Heat capacity from a constant-energy run: the Lebowitz–Percus–Verlet correction

Conventions. N classical atoms move in a periodic box of fixed volume. The Hamiltonian is H = K + U, with kinetic energy K and a potential energy U that depends on the positions. The total momentum is held at zero, so K is a sum of f = 3N − 3 squares; without this constraint f = 3N. Boltzmann's constant is k, and β = 1/(kT).

The canonical average ⟨…⟩_T has the weight exp(−βH). The microcanonical average ⟨…⟩_E has uniform weight in a thin shell of phase space at H = E, and a constant-energy trajectory is assumed to sample this shell. Both averages obey the same momentum constraint. Inside either bracket, δA is the deviation of A from its mean in that same ensemble. C stands for C_V = d⟨H⟩_T/dT, the heat capacity of the whole box. Orders in N are counted at fixed temperature and density.

Problem 1. Why does a temperature derivative measure a fluctuation?

Relate d⟨A⟩_T/dT to a covariance, for an observable A with no explicit dependence on T. Find the canonical variances of H and K.

Solution. In ⟨A⟩_T = ∫A exp(−βH) dΓ / ∫exp(−βH) dΓ, where dΓ is the phase-space element, a derivative with respect to β brings down −H in numerator and denominator. Hence d⟨A⟩_T/dβ = −⟨AH⟩_T + ⟨A⟩_T⟨H⟩_T. Since d/dβ = −kT² d/dT,

⟨δA δH⟩_T = kT² d⟨A⟩_T/dT.   (1)

With A = H, the variance of the energy is σ² = kT²C.

The weight factorises into a momentum part and a position part, so K and U are independent. The momentum-space volume between K and K + dK is proportional to K^(f/2−1) dK. Gamma integrals of this factor times exp(−βK) give

⟨K⟩_T = C_K T,   ⟨δK²⟩_T = kT²C_K,   with C_K = fk/2.   (2)

The rest of the heat capacity, C_U = C − C_K, obeys kT²C_U = ⟨δU²⟩_T and cannot be negative.

Problem 2. Which temperature belongs to a given energy?

Pair the two ensembles by E = Ē, where Ē = ⟨H⟩_T. Find how far their averages differ.

Solution. The canonical weight is constant on each energy shell, so the canonical ensemble is a mixture of microcanonical ones. With a(E) = ⟨A⟩_E and the density of states Ω(E),

⟨A⟩_T = ∫P(E) a(E) dE,   P(E) ∝ Ω(E) exp(−βE).   (3)

Two premises carry the expansion that follows, and they set its range of validity.

(i) Every cumulant of H is at most of order N, and C/N tends to a finite positive limit.

(ii) The shell averages and shell covariances of the observables are of order N and are smooth functions of E/N. Their j-th derivatives with respect to E are therefore of order N^(1−j).

Expand a(E) about Ē, with primes for derivatives with respect to E. The linear term averages to zero. The third and fourth central moments of E, of orders N and N², multiply derivatives of orders 1/N² and 1/N³. Thus

⟨A⟩_T = a(Ē) + ½ a″(Ē) σ² + O(1/N).   (4)

The second term is of order 1, against N for the first. Differentiating (4) with respect to T and using dĒ/dT = C gives

a′(Ē) = (1/C) d⟨A⟩_T/dT + O(1/N).   (5)

For A = K this means a′ = C_K/C and a″ = −C_K (dC/dT)/C³ to leading order. Define the kinetic temperature of a constant-energy run by T_K = ⟨K⟩_E/C_K. Then (4) gives

T_K − T = kT² (dC/dT)/(2C²).   (6)

The shift is of order 1/N, and at a maximum of C it vanishes to this order.

Problem 3. If the means agree, why do the fluctuations not?

Express ⟨δA δB⟩_E through canonical quantities.

Solution. A covariance of order N is the difference of two terms of order N², namely ⟨AB⟩ and ⟨A⟩⟨B⟩. Relative shifts of order 1/N in these terms can therefore change it at leading order. To keep track of them, split the deviation on each shell:

A − ⟨A⟩_T = [A − a(E)] + [a(E) − ⟨A⟩_T].

Do the same for B, with b(E) = ⟨B⟩_E. The first bracket averages to zero on the shell and the second is constant there, so the cross terms drop out:

⟨δA δB⟩_T = ∫P(E) ⟨δA δB⟩_E dE + ∫P(E) [a(E) − ⟨A⟩_T][b(E) − ⟨B⟩_T] dE.   (7)

By the argument that led to (4), the first integral is the shell covariance at Ē plus a term of order 1. In the second integral insert

a(E) − ⟨A⟩_T = a′(E − Ē) + ½ a″[(E − Ē)² − σ²] + …

and the like expansion for b. The product of the linear terms gives a′b′σ², of order N. By premises (i) and (ii) all other products contribute at order 1 or below. With (5) and σ² = kT²C,

⟨δA δB⟩_E = ⟨δA δB⟩_T − (kT²/C)(d⟨A⟩_T/dT)(d⟨B⟩_T/dT) + O(1).   (8)

This is the Lebowitz–Percus–Verlet formula.

The sign can be read from (1). The subtracted term equals ⟨δA δH⟩_T⟨δB δH⟩_T/⟨δH²⟩_T, which is the part of the covariance that A and B acquire by following the total energy. For A = B it is a square divided by a variance, so fixing the energy cannot raise a variance at leading order. For B = H it cancels the first term, as δH = 0 on the shell requires.

Problem 4. How does C appear when the energy does not fluctuate?

Apply (8) to the kinetic energy and solve for C.

Solution. Put A = B = K and use (2), which gives d⟨K⟩_T/dT = C_K. To leading order,

⟨δK²⟩_E = (f/2)(kT)² [1 − fk/(2C)] = kT² C_K C_U/C.   (9)

With f = 3N this reads (3N/2)(kT)² [1 − 3Nk/(2C_V)]. The choice A = B = U gives kT²(C_U − C_U²/C), which is the same quantity, in agreement with δU = −δK on the shell.

A run supplies ⟨K⟩_E and ⟨δK²⟩_E. Replace T in (9) by T_K and form the ratio r below. Then r = 1 − C_K/C to leading order, and the estimate of the heat capacity is

C_est = C_K/(1 − r),   r = (f/2) ⟨δK²⟩_E/⟨K⟩_E².   (10)

The remainder in (8) and the replacement of T by T_K each change r at order 1/N. Since C_K is of order Nk, the difference C_est − C is of order k.

The ratio r is the variance of K as a fraction of its canonical value. It is 0 for an ideal gas, is 1/2 when C_U = C_K, and approaches 1 as C/C_K grows. Canonically distributed samples give r = 1 by (2), whatever U is, so (10) cannot be applied to them.

Problem 5. How large is the remainder in a harmonic crystal?

Let U be a sum of f squares of normal coordinates. Evaluate (10) without expanding in 1/N.

Solution. The position-space volume per unit of U is proportional to U^(f/2−1). On the shell, K therefore has a density proportional to K^(f/2−1)(E − K)^(f/2−1) between 0 and E. Its integral gives Ω(E) ∝ E^(f−1), and ratios of beta integrals give

⟨K⟩_E = E/2,   ⟨K²⟩_E = E² (f + 2)/[4(f + 1)].   (11)

Hence ⟨δK²⟩_E/⟨K⟩_E² = 1/(f + 1) and r = f/[2(f + 1)]. Equation (10) returns

C_est = fk (f + 1)/(f + 2).

Equipartition gives C = fk. The difference is −fk/(f + 2), smaller in magnitude than k for every size of the box.

Problem 6. What does the denominator 1 − r do to errors?

Find the effect on C_est of (a) finite sampling, (b) pooling samples of different energy, and (c) using 3N in place of f = 3N − 3.

Solution. (a) From (10), a small change dr produces the relative change dr/(1 − r) in C_est. Take K to be Gaussian, with a large number M of independent samples. The square of a Gaussian deviation has the variance 2⟨δK²⟩², so the sample variance has the relative standard error √(2/M). The relative error of ⟨K⟩² is smaller by the factor 2√(r/f) and drops out at leading order in 1/f. With r/(1 − r) = C_U/C_K, the linearised standard error s_C of the estimate is

s_C/C = (C_U/C_K) √(2/M).   (12)

For a trajectory, take K(t) to be a stationary Gaussian signal with normalised autocorrelation ρ(t). By Isserlis' theorem, δK² has the autocovariance 2⟨δK²⟩²ρ². Its average over a time t_run, long against the decay time of ρ, then has the relative variance (4/t_run)∫ρ² dt, with the integral from 0 to ∞. Equating this to 2/M for ρ = exp(−t/τ) gives M = t_run/τ.

(b) The decomposition (7) holds for any distribution of energies. Let the pooled energies have the variance ησ², with 0 ≤ η < 1. By (5) this adds (C_K/C)² ηkT²C to the variance of K, and so adds ηC_K/C to r. Then 1 − r = (1 − η)C_K/C, and

C_est = C/(1 − η).   (13)

The limit η → 1 reproduces the divergence found for canonical samples.

(c) At fixed measured moments of K, both C_K and r in (10) are proportional to f. Therefore d ln C_est/d ln f = 1/(1 − r) = C/C_K. Raising f by 3 changes the estimate, to first order, by

ΔC = (3k/2)(C/C_K)².   (14)

Problem 7. A heat-capacity peak for superionic CaF₂

Build a model of anion disorder whose heat capacity can be calculated in closed form, and locate its peak.

Solution. Take a cubic box of L³ conventional fluorite cells. It holds n = 4L³ formula units and N = 12L³ ions. Its volume is fixed at all temperatures by the compiled lattice constant of 5.466 Å (Råsander 2015).

In the model, one fluoride ion per formula unit can leave its site, independently of the others. The displaced state costs an assumed energy ε = 0.8 eV and has the statistical weight exp(s), with an assumed s = 6. Every arrangement of displaced ions is a harmonic basin with the same f frequencies. The thermal results below belong to this model.

With x = ε/(kT), the partition function is proportional to T^f [1 + exp(s − x)]^n. Its logarithm is linear in f and n, so premise (i) holds at every temperature. The displaced fraction is p = 1/[1 + exp(x − s)], with dp/dT = x p(1 − p)/T. It follows that

Ē = fkT + nεp,   C = fk + nk x² p(1 − p),   (15)

T dC/dT = nk x² p(1 − p) [x(1 − 2p) − 2].   (16)

Since 1 − 2p = tanh[(x − s)/2], the peak lies where x tanh[(x − s)/2] = 2. The left side is negative for 0 < x < s and rises from zero without bound for x > s, so there is one root. At that root p(1 − p) = 1/4 − 1/x², and the peak height is

C = fk + nk(x²/4 − 1).

The root is x = 6.623, which gives T = 1402 K as the peak temperature and p = 0.349. For L = 4 the box has the edge 2.19 nm, with N = 768 and f = 2301. Its peak heat capacity is 6.32 k per ion, or 6.41 J/(cm³ K).

Problem 8. Does the correction hold on the peak?

Compute the microcanonical moments of the model without the expansion in 1/N, and compare them with (6), (8) and (10).

Solution. With m ions displaced, the vibrations hold the energy W = E − mε. There are n!/[m!(n − m)!] such arrangements, each with the weight exp(sm) and, by Problem 5, a density of states proportional to W^(f−1). The probability of m on the shell is therefore

w_m ∝ n!/[m!(n − m)!] · exp(sm) · W^(f−1),   for 0 ≤ m ≤ n and W > 0.   (17)

Within each basin (11) applies with W in place of E. Thus ⟨K⟩_E = ⟨W⟩/2 and ⟨K²⟩_E = ⟨W²⟩(f + 2)/[4(f + 1)], where W and W² are averaged with w_m. Setting E equal to Ē at the peak and doing the finite sums for L = 2, 3 and 4 gives:

N      r from (17)      1 − C_K/C      C_est/k      C/k from (15)
96      0.7651      0.7641      606.6      604.0
324      0.7634      0.7631      2048.0      2045.5
768      0.7630      0.7629      4855.2      4852.6

The differences C_est − C are 2.6 k, 2.6 k and 2.6 k. They stay between 0 and 4k while N grows eightfold, in agreement with the remainder of order k found in Problem 4.

The ratio r is plotted against temperature for the smallest box, N = 96, with ε = 0.8 eV and s = 6, both from the sum over (17) at E = Ē and from the leading-order result 1 − C_K/C. The two curves stay close together on the flanks as well as on the peak. The ratio rises from about 1/2, the value for a large harmonic crystal, to 0.77 near 1402 K and then falls again, always below the canonical value 1.

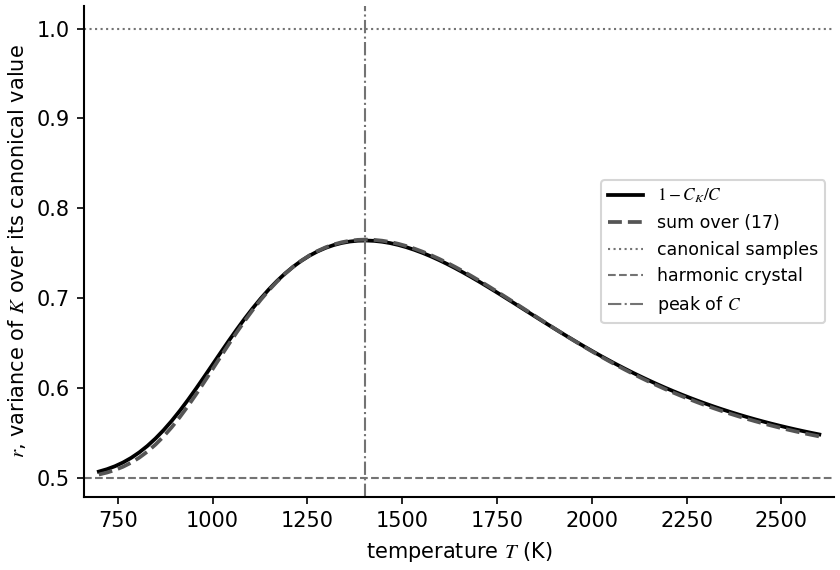

For a pair of different observables, take A = K and B = m. Their canonical covariance is zero, because m depends on the positions and K on the momenta. Equation (8) then leaves

⟨δK δm⟩_E = −ε n p(1 − p) C_K/C.

The sign is negative because displacing an ion takes its energy from the vibrations. In the largest box this formula gives −11.03 eV. The sum over (17) gives −(ε/2)⟨δm²⟩_E = −11.04 eV.

To test (6), move the same box to the flank of the peak, with E = Ē at 1100 K. The sum gives T_K − T = 0.284 K, and (6) with (16) gives 0.283 K. On the peak the summed shift is less than a twentieth of this.

Problem 9. What does a run on the CaF₂ peak show, and how long must it be?

For the box of 768 ions, find the fluctuation of the instantaneous temperature K/C_K and recover C from it. Then find what a relative error of 2 % demands.

Solution. By (17), the instantaneous temperature has the mean 1402 K and the standard deviation 36.1 K. At the same temperature, canonical sampling would give T√(2/f) = 41.3 K, and the harmonic crystal of Problem 5 would give T/√(f + 1) = 29.2 K. The disorder thus multiplies the heat capacity by 2.11, while it multiplies the standard deviation at constant energy by 1.24. Inserting the mean and the standard deviation in (10) gives r = 0.763 and C_est = 6.32 k per ion.

Counting 3N degrees of freedom would add 26.7 k to the estimate for the box, by (14). This is larger than the remainder of 2.6 k found in Problem 8.

By (13), pooled energies bias the estimate upward by 2 % when η = 0.0196. This corresponds to a standard deviation of the total energy of 1.53 meV per ion.

On the peak C_U/C_K = 3.22, against 1 for the harmonic crystal. By (12), a standard error of 2 % needs M = 5.2 × 10⁴ independent samples, which is 10.4 times the number for the harmonic crystal. With an exponential autocorrelation and an assumed correlation time τ = 1 ps, a constant-energy run of 52 ns determines the model's peak heat capacity of 6.32 k per ion to this standard error.